# Optimum avalanche gain against amplifier noise

## Result

An avalanche photodiode carries a primary current $I$, all of it injected as electrons into the multiplication layer. It feeds an amplifier with input-referred current-noise density $S_a$. The hole-to-electron ratio of ionisation coefficients is $k$, with $0\le k\le1$. The signal-to-noise ratio peaks at the gain $M_o$ that solves

$$kM_o^3+(1-k)M_o=\frac{S_a}{qI},$$

provided $S_a>qI$, which is the condition for the root to exceed 1. Otherwise the best gain is $M=1$.

## Conventions and premises

- $q>0$ is the elementary charge. All spectral densities are one-sided: they are integrated over positive frequencies, and plain shot noise has density $2qI$.
- Light absorption and dark generation take place in germanium. The electrons drift into a silicon multiplication layer $0<x<w$ at $x=0$ and move towards $+x$. Holes move towards $-x$ and leave at $x=0$. The germanium field causes no ionisation.
- Ionisation is local. In a path element $dx$ an electron ionises with probability $\alpha(x)\,dx$ and a hole with probability $k\alpha(x)\,dx$, independently of its history and of other carriers. Here $\alpha>0$, and $k$ is the same at every $x$.
- The bias is below breakdown, so that the number of pairs produced per primary electron has a finite mean and variance.
- Primary electrons arrive as a Poisson process. The current pulse started by each one is short compared with the inverse of every frequency in the noise bandwidth $B$, at all gains compared.
- $I=I_s+I_d$ is the sum of primary photocurrent and primary dark current. $I_s$, $I_d$, $S_a$ and $B$ do not depend on $M$. Amplifier noise is white across $B$ and independent of diode noise.

## Step 1: mean gain

Replace position by the accumulated electron ionisation integral

$$u(x)=\int_0^x\alpha(x')\,dx',\qquad U=u(w).$$

Since $\alpha>0$, $u$ increases with $x$. In an element $du$ an electron ionises with probability $du$ and a hole with probability $k\,du$.

Let $N(u)$ be the total number of pairs descending from one pair created at $u$, that pair included. Let $m(u)$ be its mean. The electron travels from $u$ to $U$ and the hole from $u$ to 0. Each ionisation at $s$ starts an independent copy of $N(s)$, so

$$m(u)=1+\int_u^U m(s)\,ds+k\int_0^u m(s)\,ds .$$

Differentiate:

$$m'(u)=-(1-k)\,m(u)\quad\Rightarrow\quad m(u)=M e^{-cu},\qquad c=1-k .$$

An injected electron acts as the electron of a pair created at $u=0$, whose hole leaves at once. Hence $M=m(0)$ is the gain under electron injection.

Take $k<1$ and write $E=e^{-cU}$. The integral equation at $u=0$ gives

$$M=1+\frac{M(1-E)}{c}\quad\Rightarrow\quad M(E-k)=c\quad\Rightarrow\quad E=k+\frac{c}{M}.$$

As $U$ grows from 0, $E$ falls from 1 towards $k$ and $M$ rises continuously from 1 without bound. Every $M\ge1$ is therefore available. For $0<k<1$ breakdown lies at

$$U_b=\frac{\ln(1/k)}{1-k}.$$

## Step 2: variance of the gain

Let $v(u)$ be the variance of $N(u)$. Then $\langle N(u)^2\rangle=v(u)+m(u)^2$.

Divide the carrier paths into small elements. An element $ds$ on the electron path contributes $N(s)$ with probability $ds$, and zero otherwise. The variance of its contribution is

$$\langle N(s)^2\rangle\,ds-\big(m(s)\,ds\big)^2 .$$

The second term is of order $ds^2$, and its sum over all elements vanishes in the limit. Contributions of different elements are independent, so their variances add. The hole path carries the factor $k$. Thus

$$v(u)=\int_u^U\!\big(v+m^2\big)\,ds+k\int_0^u\!\big(v+m^2\big)\,ds .$$

Two consequences follow.

1. Comparing the two ends gives $v(U)=k\,v(0)$.
2. Differentiation gives $v'=-c\,(v+m^2)$.

Multiply the differential equation by $e^{cu}$ and insert $m=Me^{-cu}$:

$$\frac{d}{du}\big(e^{cu}v\big)=-cM^2e^{-cu}.$$

Integrate from 0 to $u$:

$$v(u)=e^{-cu}\left[v(0)-M^2\big(1-e^{-cu}\big)\right].$$

At $u=U$ the end condition becomes

$$E\left[v(0)-M^2(1-E)\right]=k\,v(0)\quad\Rightarrow\quad v(0)\,(E-k)=M^2E(1-E).$$

From Step 1, $E-k=c/M$ and $1-E=c(1-1/M)$. Therefore

$$v(0)=M^3\left(k+\frac{1-k}{M}\right)\left(1-\frac1M\right)=M(M-1)(kM+1-k).$$

The case $k=1$ needs separate treatment because $c=0$. Both $m$ and $v$ are then constant in $u$:

$$M=1+UM,\qquad v=U(v+M^2).$$

The first relation gives $U=1-1/M$. The second then gives $v=M^2(M-1)$, which agrees with the general formula at $k=1$.

## Step 3: excess noise factor

Define $F=\langle N(0)^2\rangle/M^2=1+v(0)/M^2$. Then

$$F(M)=1+\frac{(M-1)(kM+1-k)}{M}=kM+(1-k)\left(2-\frac1M\right).$$

This is McIntyre's formula for electron injection. It gives $F(1)=1$.

## Step 4: noise density at the output

By the Shockley–Ramo theorem, a pair whose electron and hole reach opposite contacts drives a total charge $q$ through the external circuit. One primary electron therefore yields a pulse of charge $qN$.

Carson's theorem applies to independent pulses with Poisson arrivals. At frequencies low compared with the inverse pulse duration, the one-sided density is twice the arrival rate times the mean square pulse charge. The arrival rate is $I/q$, so

$$S_i=2\,\frac{I}{q}\,q^2\langle N^2\rangle=2qI\,M^2F(M).$$

Dark current enters here on the same footing as photocurrent, because both are multiplied.

## Step 5: signal-to-noise ratio and its maximum

Define the ratio in terms of power: the squared mean multiplied photocurrent over the current variance in $B$. Independent noise sources add in density:

$$\mathrm{SNR}(M)=\frac{I_s^2M^2}{B\left[2qI\,M^2F(M)+S_a\right]}=\frac{I_s^2}{qIB\,D(M)},$$

$$D(M)=2F(M)+\frac{r}{M^2},\qquad r=\frac{S_a}{qI}.$$

Maximising SNR means minimising $D$ on $M\ge1$. With $F'(M)=k+(1-k)/M^2$,

$$D'(M)=2k+\frac{2(1-k)}{M^2}-\frac{2r}{M^3}=\frac{2}{M^3}\left[g(M)-r\right],$$

$$g(M)=kM^3+(1-k)M .$$

The function $g$ has these properties for $M\ge1$:

- $g(1)=1$;
- $g'(M)=3kM^2+1-k>0$, so $g$ increases strictly;
- $g$ grows without bound.

If $r>1$, there is one root $M_o>1$ of $g(M)=r$. $D$ falls below the root and rises above it, so $M_o$ is the global maximum of SNR. This proves the result.

If $r\le1$, then $D'>0$ for all $M>1$, and the maximum sits at $M=1$.

## Step 6: consequences

**Limits of $k$.** For $k=0$ the optimum is $M_o=r$. For $k=1$ it is $M_o=r^{1/3}$.

**Closed form.** For $0<k<1$ set $M=2a\sinh\theta$ with $a=\sqrt{(1-k)/(3k)}$. The identity $4\sinh^3\theta+3\sinh\theta=\sinh3\theta$ turns $g(M)=r$ into

$$\tfrac23\,a(1-k)\sinh3\theta=r .$$

Hence

$$M_o=2a\,\sinh\!\left[\frac13\,\operatorname{arsinh}\frac{3r}{2a(1-k)}\right].$$

**Noise balance.** At the optimum $S_a=qI\,g(M_o)$. From the formula for $F$,

$$M^2F(M)-g(M)=2(1-k)M(M-1)\ge0 .$$

So $S_a\le qI\,M_o^2F(M_o)$. At the best gain the amplifier noise density is at most half the multiplied shot-noise density.

**Peak value.** Insert $r=g(M_o)$ in $M_o^2D(M_o)=2M_o^2F(M_o)+r$:

$$\mathrm{SNR}_{\max}=\frac{I_s^2}{qIB}\;\frac{M_o}{3kM_o^2+4(1-k)M_o-(1-k)} .$$

**Effect of dark current.** At fixed $S_a$, $r\propto1/I$. Differentiating $\ln g(M_o)=\ln r$ gives

$$\frac{d\ln M_o}{d\ln I}=-\frac{kM_o^2+1-k}{3kM_o^2+1-k}.$$

The magnitude lies between $1/3$ (at $k=1$) and 1 (at $k=0$). If extra dark current raises $I$ by a factor $b$, the optimum gain falls by a factor between $b^{1/3}$ and $b$, as long as the root stays above 1.

## Numerical illustration: germanium-on-silicon receiver

Take a model receiver with electron injection from germanium into silicon. The operating conditions are:

- primary photocurrent $I_s$ = 5 × 10⁻⁷ A;
- noise bandwidth $B$ = 10⁹ Hz.

The model parameters are assumed:

- primary dark current $I_d$ = 10⁻⁶ A;
- ionisation ratio $k$ = 0.1;
- amplifier noise density $S_a$ = 10⁻²² A²/Hz.

**Drive ratio.** The total primary current is $I$ = 1.50 × 10⁻⁶ A, so $r=S_a/(qI)$ = 416. This exceeds 1, and an optimum above unit gain exists.

**Optimum gain.** The closed form gives $M_o$ = 15.9, with excess noise factor $F(M_o)$ = 3.33.

**Bias point.** Step 1 gives $U=-\ln[k+(1-k)/M_o]/(1-k)$ = 2.06. Breakdown lies at $U_b$ = 2.56.

**Comparison of gains.** The formulas of Steps 3 to 5 give:

| Gain | Value of $M$ | $2qIM^2F$ (A²/Hz) | SNR (power ratio) |
|---|---|---|---|
| none | 1 | 4.81 × 10⁻²⁵ | 2.49 |
| half the optimum | 7.95 | 7.54 × 10⁻²³ | 90.1 |
| optimum | 15.9 | 4.05 × 10⁻²² | 125 |
| twice the optimum | 31.8 | 2.41 × 10⁻²¹ | 101 |

The optimum improves the SNR over unit gain by a factor of 50.3. There, amplifier noise is 0.247 times the multiplied shot noise, below the bound of one half.

**Cost of the dark current.** Set $I_d=0$ and keep the other inputs. The optimum gain becomes 23.1 and the peak SNR 298. The dark current thus lowers the best gain by a factor of 1.45, while it raises $I$ by a factor of 3. It also lowers the peak SNR by a factor of 2.38. In this model, the receiver with dark current is best run at $M_o$ = 15.9.

How does the SNR vary with gain, and how does dark current move its peak? The plot shows $\mathrm{SNR}(M)$ with $I_d$ = 10⁻⁶ A and with $I_d=0$, at fixed $I_s$ = 5 × 10⁻⁷ A, $B$ = 10⁹ Hz, $k$ = 0.1 and $S_a$ = 10⁻²² A²/Hz. Each curve rises to a single maximum at its marked optimum gain and then falls; dark current makes the peak lower and moves it to smaller gain.

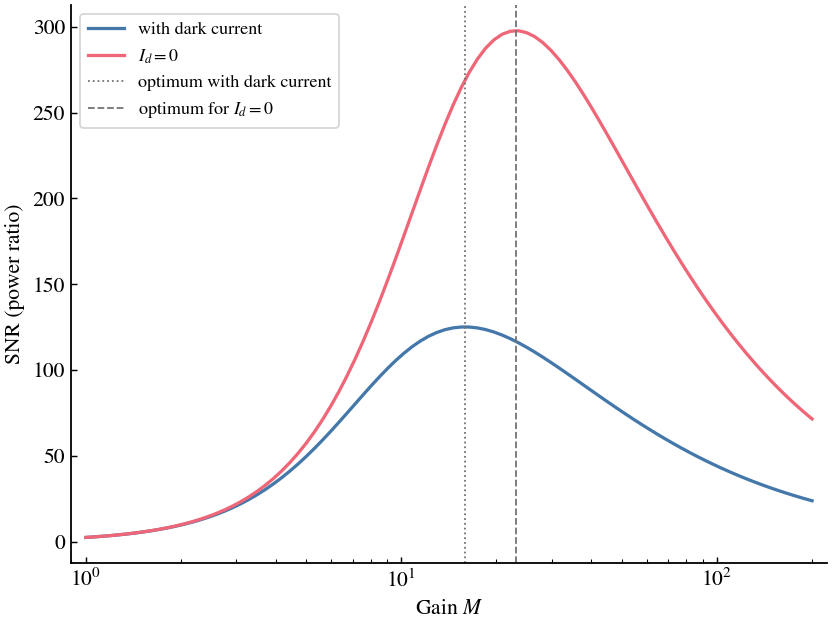

